# Critical feedback for coherence collapse at the worst phase

## Result

A single-mode semiconductor laser receives a delayed fraction of its own field from a distant reflector. Let $\eta$ be the field feedback rate, $\tau$ the external round-trip time, $\alpha_H>1$ the linewidth enhancement factor, and $\gamma$ the relaxation damping rate defined by the photon-number equation $s^2+\gamma s+\omega_r^2=0$ of the laser without feedback. For weak feedback, a long external cavity ($\gamma\tau\gg2\pi$) and the worst optical feedback phase, the relaxation oscillation becomes undamped at

$$\boxed{\eta_c=\frac{\gamma}{2\sqrt{1+\alpha_H^2}}}$$

This onset is taken here as the definition of the critical feedback for coherence collapse. At finite delay, to leading order in the small ratios stated below, the worst-phase onset $\eta_c(\tau)$ obeys

$$\eta_c\le\eta_c(\tau)\le\eta_c\left[1+\left(\frac{2\pi}{\gamma\tau}\right)^2\right].$$

## Premises and conventions

The field is $E(t)e^{i\omega_0t}$, with $|E|^2=S$ the photon number and $\omega_0$ the frequency without feedback. One external reflection and no noise are included:

$$\dot E=\tfrac12(1+i\alpha_H)(G-\gamma_p)E+\eta e^{-i\omega_0\tau}E(t-\tau),\qquad \dot N=J-\frac{N}{\tau_e}-GS.$$

Here $N$ is the carrier number, $J$ the pump rate, $\tau_e$ the carrier lifetime, $\gamma_p$ the photon loss rate and $G(N,S)$ the gain. Its derivatives are $G_N=\partial G/\partial N>0$ and $-G_S=\partial G/\partial S\le0$. Define

$$\Gamma_N=\frac1{\tau_e}+G_NS,\quad \Gamma_P=G_SS,\quad \gamma=\Gamma_N+\Gamma_P,\quad \omega_r^2=\Gamma_N\Gamma_P+G_NS(G-\Gamma_P)>0.$$

The dependence of these four quantities on $\eta$ is dropped. The ratios $\Gamma_N/\omega_r$, $\Gamma_P/\omega_r$ and $\eta/\omega_r$ are small, of common order $\varepsilon$. The leading order in $\varepsilon$ is taken at fixed $\gamma\tau$ and $\eta\tau$; the long-cavity limit follows afterwards.

## Proof

### 1. Steady modes

Insert $E=\sqrt S\,e^{i(\omega-\omega_0)t}$ and set $\theta=\omega\tau$. The real and imaginary parts give

$$\tfrac12(G-\gamma_p)=-\eta\cos\theta,\qquad \omega-\omega_0=-\eta(\sin\theta+\alpha_H\cos\theta).$$

Multiplication of the second relation by $\tau$ yields $\omega_0\tau=\theta+\eta\tau(\sin\theta+\alpha_H\cos\theta)$. Every $\theta$ is therefore reached by a suitable choice of the optical phase $\omega_0\tau$, and the worst phase can be sought over all $\theta$.

### 2. Linearisation

Multiply the steady field by $e^{a+i\varphi}$ with small real $a$ and $\varphi$. After division of the field equation by $E$, the feedback term is

$$\eta e^{-i\theta}\exp\{-[a-a(t-\tau)]-i[\varphi-\varphi(t-\tau)]\}.$$

For perturbations proportional to $e^{st}$, let $D=1-e^{-s\tau}$. The first-order equations are

$$sa=\tfrac12\delta G-\eta D(a\cos\theta+\varphi\sin\theta),$$
$$s\varphi=\tfrac12\alpha_H\delta G+\eta D(a\sin\theta-\varphi\cos\theta).$$

Since $\delta S=2Sa$, the carrier equation gives $(s+\Gamma_N)\delta N=-2S(G-\Gamma_P)a$. Hence

$$\tfrac12\delta G=-\chi a,\qquad \chi=\Gamma_P+\frac{G_NS(G-\Gamma_P)}{s+\Gamma_N}=\frac{\Gamma_Ps+\omega_r^2}{s+\Gamma_N}.$$

Without feedback, $s+\chi=0$ is $s^2+\gamma s+\omega_r^2=0$, which confirms the meaning of $\gamma$. The oscillation amplitude then decays at the rate $\gamma/2$.

### 3. Characteristic equation

Let $p=\cos\theta-\alpha_H\sin\theta$. The determinant of the two linear equations vanishes when

$$s^2+2\eta Ds\cos\theta+\eta^2D^2+\chi(s+\eta pD)=0.$$

For $s\ne0$, multiplication by $(s+\Gamma_N)/s$ gives

$$s^2+\gamma s+\omega_r^2+\eta D\left[2(s+\Gamma_N)\cos\theta+p\left(\Gamma_P+\frac{\omega_r^2}{s}\right)\right]+\eta^2D^2\left(1+\frac{\Gamma_N}{s}\right)=0.\tag{1}$$

For $\operatorname{Re}s\ge0$, $|D|\le2$. At small $\varepsilon$, roots in this half-plane can therefore lie near $\pm i\omega_r$, where $s^2+\omega_r^2$ is small, or at $s=O(\varepsilon\omega_r)$, where the terms in $1/s$ compete with $\omega_r^2$.

### 4. Relaxation-oscillation roots

Put $s=i\omega_r+\lambda$ with $\lambda=O(\varepsilon\omega_r)$. Then $s^2+\omega_r^2=2i\omega_r\lambda$ and $\omega_r^2/s=-i\omega_r$ to the order needed. The $\eta^2$ term is of higher order. Using $2\cos\theta-p=\cos\theta+\alpha_H\sin\theta\equiv q$ and dividing (1) by $i\omega_r$ gives

$$2\lambda+\gamma+\eta q(1-z)=0,\qquad z=e^{-(i\omega_r+\lambda)\tau}.\tag{2}$$

The roots near $-i\omega_r$ are the complex conjugates.

Suppose $\operatorname{Re}\lambda\ge0$, so that $|z|\le1$. If $q\ge0$, the real part of (2) gives $2\operatorname{Re}\lambda\le-\gamma$, a contradiction. If $q<0$, let $\kappa=\eta|q|$. Then $2\operatorname{Re}\lambda\le-\gamma+2\kappa$. Thus there is no growing oscillation for $\kappa<\gamma/2$, whatever the delay.

### 5. Onset at finite delay

At onset $\lambda=i\nu$ with real $\nu$, and $|z|=1$. Equation (2) becomes $\kappa z=\kappa-\gamma-2i\nu$. Equating squared moduli and writing $x=2\nu/\gamma$ gives

$$\kappa=\frac{\gamma}{2}(1+x^2),\qquad z=-\frac{(1+ix)^2}{1+x^2}=-e^{2i\arctan x}.\tag{3}$$

Comparison with $z=e^{-i(\omega_r+\nu)\tau}$ requires

$$(\omega_r+\nu)\tau+2\arctan\frac{2\nu}{\gamma}=\pi\pmod{2\pi}.\tag{4}$$

The left side increases with $\nu$ at a slope of at least $\tau$, and at $\nu=0$ it lies within $\pi$ of an odd multiple of $\pi$. A solution with $|\nu|\le\pi/\tau$ therefore exists, so the smallest onset satisfies

$$\frac\gamma2\le\kappa\le\frac\gamma2\left[1+\left(\frac{2\pi}{\gamma\tau}\right)^2\right].$$

The root does cross into growth. Differentiation of (2) at fixed $\tau$ gives

$$\frac{d\lambda}{d\kappa}=\frac{1-z}{2-\kappa\tau z}.$$

On $|z|=1$ its real part has the sign of $(2+\kappa\tau)(1-\operatorname{Re}z)$. This is positive, because (3) excludes $z=1$ at finite $x$. For $\gamma\tau\gg2\pi$ the onset tends to $\kappa=\gamma/2$.

The smallest onset $\kappa$ from (3) and (4), in units of $\gamma/2$, is plotted against $\gamma\tau$, with $\omega_r\tau$ held fixed modulo $2\pi$ along each onset curve. Both onset curves stay below the upper bound and fall towards the long-cavity limit as $\gamma\tau$ grows. The onset is higher for even multiples of $\pi$ than for odd multiples of $\pi/2$; for odd multiples of $\pi$, (4) gives $\nu=0$ and the onset lies on the limit itself.

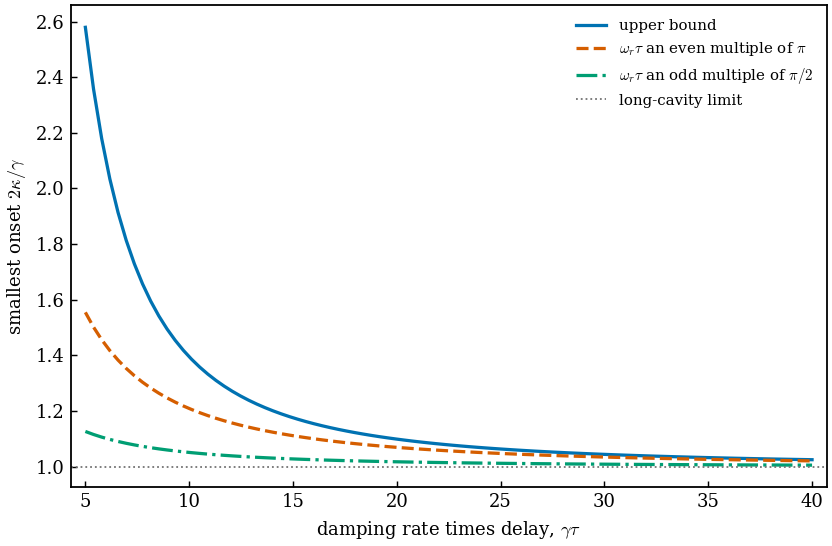

### 6. Worst optical phase

The onset $\kappa$ does not depend on $\theta$, so $\eta=\kappa/|q|$ is smallest where $q$ is most negative. From

$$q=\sqrt{1+\alpha_H^2}\,\cos(\theta-\arctan\alpha_H)$$

this occurs at $\theta_*=\arctan\alpha_H-\pi$, with $q=-\sqrt{1+\alpha_H^2}$. Substitution of $\kappa=\gamma/2$ gives the boxed result, and the bounds on $\kappa$ give those on $\eta_c(\tau)$.

It remains to show that this mode is not already unstable through the small roots. At $\theta_*$,

$$p=\frac{\alpha_H^2-1}{\sqrt{1+\alpha_H^2}}>0\quad\text{for }\alpha_H>1.$$

For $s=O(\varepsilon\omega_r)$, multiplication of (1) by $s/\omega_r^2$ leaves $s+\eta pD=0$ to leading order. If $\operatorname{Re}s\ge0$, its real part, $\operatorname{Re}s=-\eta p(1-\operatorname{Re}e^{-s\tau})$, cannot be positive. It vanishes when $e^{-s\tau}=1$, which gives $D=0$ and hence $s=0$. This root is the free shift of the optical phase, and it is simple because the slope $1+\eta\tau p$ is positive. The mode at $\theta_*$ is thus stable, apart from that neutral shift, until the relaxation oscillation becomes undamped. $\blacksquare$

## Numerical illustration: a heavily damped quantum-dot laser

Take a model quantum-dot laser with $\alpha_H=$ 1.5. Its assumed parameters are $\Gamma_N=$ 4 ns⁻¹, $\Gamma_P=$ 6 ns⁻¹, $\omega_r/2\pi=$ 5 ns⁻¹ and $\tau=$ 10 ns. Then $\gamma=$ 10 ns⁻¹ and $\gamma/\omega_r=$ 0.318. In the time $2\pi/\omega_r$ the factor $e^{-\gamma t/2}$ falls to 0.368.

The long-cavity result is $\eta_c=\gamma/(2\sqrt{1+\alpha_H^2})=$ 2.774 ns⁻¹.

For the stated delay, $\omega_r\tau$ is an even multiple of $\pi$. Equation (4) becomes $\gamma\tau x/2+2\arctan x=\pi$ for the positive solution of smallest size, which is $x=$ 0.0604. Equation (3) then gives $\eta_c(\tau)=$ 2.784 ns⁻¹.

The small-ratio step can be tested on (1) itself. Set $\theta=\theta_*$, $s=i\Omega$ and $D=2$, which describes a delay with $\Omega\tau$ an odd multiple of $\pi$. The real part, and the imaginary part multiplied by $\Omega$, are

$$\Omega^2=\omega_r^2+2\eta(2\Gamma_N\cos\theta_*+p\Gamma_P)+4\eta^2,$$
$$\gamma\Omega^2+2\eta(2\Omega^2\cos\theta_*-p\omega_r^2)-4\eta^2\Gamma_N=0.$$

Their solution near $\eta_c$ is $\eta=$ 2.771 ns⁻¹, which agrees with the long-cavity result within 1 %. For this model laser the critical field feedback rate is therefore 0.277 times the relaxation damping rate.